\section*{Adsorption-controlled growth of PbTiO$_3$: a wrong flux window and its repair}

\textbf{Lecturer.} Your window for the lead flux, which lets lead leave as PbO monomers alone, is wrong. State the premises, then take me through the attempt.

\textbf{Student.} The reaction is
\begin{equation}
\mathrm{PbO(s)}+\mathrm{TiO_2(s)}=\mathrm{PbTiO_3(s)},
\end{equation}
with molar free energy $\Delta G_r<0$. These three pure, stoichiometric solids are the condensed phases of the model, and each nucleates without a barrier. Beams deliver $J_{\mathrm{Pb}}$ lead atoms and $J_{\mathrm{Ti}}$ titanium atoms per unit area and time. All titanium stays and is oxidised. The surface is in local equilibrium at temperature $T$ and a fixed oxygen pressure. Its PbO activity $a$ is defined by $\mu=\mu_s+RT\ln a$, where $\mu_s$ is the chemical potential of solid PbO.

The vapour is ideal, and every lead-bearing species that strikes the surface sticks. By detailed balance, a species of mass $M$ then leaves with the Hertz--Knudsen flux $p/\sqrt{2\pi Mk_BT}$, where $p$ is its pressure in equilibrium with the surface. During growth the pumps remove whatever leaves.

\textbf{Lecturer.} And your numbers?

\textbf{Student.} I take $T=900$ K, with masses $m=223.2$ amu for PbO and $m_{\mathrm M}=207.2$ amu for Pb. I assume $\Delta G_r=-30$ kJ/mol and a vapour of PbO, Pb$_2$O$_2$, Pb$_4$O$_4$ and Pb atoms, labelled 1, 2, 4 and M. Their assumed saturation pressures over solid PbO, at our oxygen pressure, are $p_1^*=0.0004$ Pa, $p_2^*=0.0002$ Pa, $p_4^*=0.0003$ Pa and $p_{\mathrm M}^*=0.0002$ Pa. The windows below therefore belong to this model, not to the real compound.

The growth rate is $v=0.02$ nm/s, referred to the perovskite cell at 300 K, which holds one formula unit and has $a_L=3.904$~\AA{} and $c_L=4.152$~\AA{} (compiled values, Wikipedia). Hence $J_{\mathrm{Ti}}=v/(a_L^2c_L)=0.316$ nm$^{-2}$\,s$^{-1}$.

\subsection*{The wrong attempt}

\textbf{Student.} Solid PbO precipitates if $a>1$. Decomposing a mole of PbTiO$_3$ into TiO$_2$ and PbO at activity $a$ changes the free energy by $-\Delta G_r+RT\ln a$, so the perovskite resists decomposition when this is positive. The monomer pressure is $p_1=ap_1^*$. Single-phase growth thus requires
\begin{equation}\label{eq:pressure}
a_0\equiv\exp\!\left(\frac{\Delta G_r}{RT}\right)<\frac{p_1}{p_1^*}<1 .
\end{equation}
This window spans a factor $1/a_0=55.1$, whatever the value of $p_1^*$.

In steady growth one lead atom is incorporated per titanium atom, and the excess desorbs:
\begin{equation}\label{eq:fault}
J_{\mathrm{Pb}}-J_{\mathrm{Ti}}=\frac{p_1}{\sqrt{2\pi mk_BT}}=ja
\qquad\text{(wrong)},
\end{equation}
where $j=p_1^*/\sqrt{2\pi mk_BT}=2.35$ nm$^{-2}$\,s$^{-1}$. Combining the two gives
\begin{equation}\label{eq:wrong}
J_{\mathrm{Ti}}+ja_0<J_{\mathrm{Pb}}<J_{\mathrm{Ti}}+j
\qquad\text{(wrong)}.
\end{equation}
So my answer is a lead flux between 0.359 and 2.67 nm$^{-2}$\,s$^{-1}$, with the excess flux spanning the same factor as the pressure. What shows that this is wrong?

\subsection*{The symptom}

\textbf{Lecturer.} Shut off the beams and surround solid PbO with its own saturated vapour. How fast does it grow?

\textbf{Student.} It is in equilibrium, so the net rate is zero.

\textbf{Lecturer.} Count the lead atoms that arrive. A molecule $(\mathrm{PbO})_n$ has mass $nm$ and brings $n$ of them, so the total is
\begin{equation}\label{eq:sat}
S=\sum_{n=1,2,4}\frac{n\,p_n^*}{\sqrt{2\pi nmk_BT}}
+\frac{p_{\mathrm M}^*}{\sqrt{2\pi m_{\mathrm M}k_BT}} ,
\end{equation}
which is 8.76 nm$^{-2}$\,s$^{-1}$. At $a=1$ your desorption law removes $j$. Your crystal therefore gains $S-j=6.41$ lead atoms per nm$^2$ and second from a vapour with which it is in equilibrium. Steady growth without a driving force contradicts the second law.

\textbf{Student.} But suppose my beam consists of monomers. Why should tetramers leave if none arrive?

\textbf{Lecturer.} You assumed local equilibrium. The emission is then fixed by $T$, $a$ and the oxygen pressure, whichever species brought the lead. A surface at $a=1$ must emit $S$ under the saturated vapour, so it emits $S$ under your beam too.

\subsection*{The faulty line}

\textbf{Student.} Then Eq.~\eqref{eq:pressure} must fall as well, since it mentions no species but the monomer.

\textbf{Lecturer.} It stands. It restricts a chemical potential, and the pressure of one species suffices to fix that potential. The faulty line is Eq.~\eqref{eq:fault}. It is a balance of lead atoms, so it must include every species that carries lead away.

\subsection*{The mended derivation}

\textbf{Lecturer.} Equilibrium with the surface gives $(\mathrm{PbO})_n$ the chemical potential $n\mu$, which differs from its value at saturation by $nRT\ln a$. For an ideal gas this difference is $RT\ln(p_n/p_n^*)$. For the metal, mass action in $\mathrm{PbO}=\mathrm{Pb(g)}+\tfrac12\mathrm{O_2}$ makes $p_{\mathrm M}\,p_{\mathrm{O_2}}^{1/2}$ proportional to $a$ at fixed $T$. Thus
\begin{equation}
p_n=a^np_n^*,\qquad p_{\mathrm M}=a\,p_{\mathrm M}^*,\qquad
p_{\mathrm M}^*\propto p_{\mathrm{O_2}}^{-1/2}.
\end{equation}
Now add the fluxes as in Eq.~\eqref{eq:sat}.

\textbf{Student.} Each oligomer gets a factor $n$ from its atoms and $n^{-1/2}$ from its mass. The desorbing lead flux is
\begin{equation}\label{eq:D}
D(a)=j\left[(1+r_{\mathrm M})\,a+r_2a^2+r_4a^4\right],
\end{equation}
with
\begin{equation}
r_n=\sqrt n\,\frac{p_n^*}{p_1^*},\qquad
r_{\mathrm M}=\sqrt{\frac{m}{m_{\mathrm M}}}\,\frac{p_{\mathrm M}^*}{p_1^*}.
\end{equation}
Now $D(1)=S$, so the saturated crystal no longer grows.

\textbf{Lecturer.} The balance becomes $J_{\mathrm{Pb}}-J_{\mathrm{Ti}}=D(a)$. All coefficients in Eq.~\eqref{eq:D} are positive, so $D$ increases with $a$, and the interval $a_0<a<1$ maps onto
\begin{equation}\label{eq:right}
J_{\mathrm{Ti}}+D(a_0)<J_{\mathrm{Pb}}<J_{\mathrm{Ti}}+D(1).
\end{equation}

\textbf{Student.} Surely the extra species just rescale $j$, and my span for the excess flux survives.

\textbf{Lecturer.} Take the ratio of the two edges:
\begin{equation}\label{eq:span}
W=\frac{D(1)}{D(a_0)}
=\frac{1}{a_0}\,
\frac{1+r_{\mathrm M}+r_2+r_4}{1+r_{\mathrm M}+r_2a_0+r_4a_0^3}.
\end{equation}
With $r_2=r_4=0$ you would have $W=1/a_0$, because the metal flux is linear in $a$ and multiplies both edges by $1+r_{\mathrm M}$. With oligomers, the numerator of the last fraction exceeds its denominator by $r_2(1-a_0)+r_4(1-a_0^3)>0$, so $W>1/a_0$.

\subsection*{The size of the error}

\textbf{Student.} In our model $r_{\mathrm M}=0.519$, $r_2=0.707$ and $r_4=1.50$. Monomers carry 65.3\% of the desorbing lead at the lower edge and 26.8\% at the upper edge. With fluxes in nm$^{-2}$\,s$^{-1}$, the two answers compare as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Wrong & Mended & Mended/wrong \\
\hline
Lowest excess flux & 0.0427 & 0.0654 & 1.53 \\
Highest excess flux & 2.35 & 8.76 & 3.73 \\
Span of the excess flux & 55.1 & 134 & 2.43 \\
Lowest $J_{\mathrm{Pb}}$ & 0.359 & 0.381 & 1.06 \\
Highest $J_{\mathrm{Pb}}$ & 2.67 & 9.08 & 3.40 \\
\hline
\end{tabular}
\end{center}

My window is the narrower one. Is it not at least safe?

\textbf{Lecturer.} No, its lower edge lies outside the mended window. At that flux TiO$_2$ coexists with the perovskite and pins the activity at $a_0$, so lead is incorporated at the rate $J_{\mathrm{Pb}}-D(a_0)$. The fraction of titanium left as TiO$_2$ is
\begin{equation}
f=1-\frac{J_{\mathrm{Pb}}-D(a_0)}{J_{\mathrm{Ti}}}
=\frac{D(a_0)-ja_0}{J_{\mathrm{Ti}}},
\end{equation}
or 7.18\%. At your upper edge, where Eq.~\eqref{eq:wrong} predicts the onset of PbO precipitation, solving $D(a)=j$ gives $a=0.490$, and the film is still single-phase.

The activity $a$ sets the desorbing lead flux, plotted here on logarithmic axes at $T=900$ K and our fixed oxygen pressure. Pb atoms only lift your line $ja$ by the factor $1+r_{\mathrm M}$, whereas the oligomers bend $D(a)$ upwards as $a$ approaches 1 and so widen the span. Your lower edge $ja_0$ meets $D(a)$ to the left of $a_0$, where the perovskite is unstable, and your upper edge $j$ meets it already at $a=0.490$.

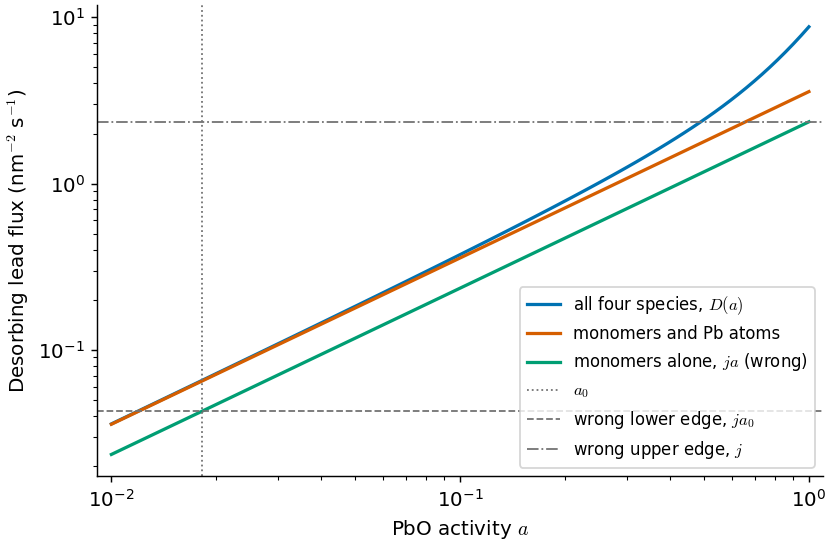

\textbf{Student.} Could more oxygen rescue my formula?

\textbf{Lecturer.} Raising the oxygen pressure sends $r_{\mathrm M}$ towards zero, but it leaves $r_2$ and $r_4$ unchanged, because their equilibria contain no O$_2$. In that limit the highest excess flux is still $1+r_2+r_4=3.21$ times yours. The factor $\exp(-\Delta G_r/RT)$, independent of the vapour pressure, is the span of the monomer pressure in Eq.~\eqref{eq:pressure}. The lead flux to be supplied follows from Eq.~\eqref{eq:right}, with all four species counted.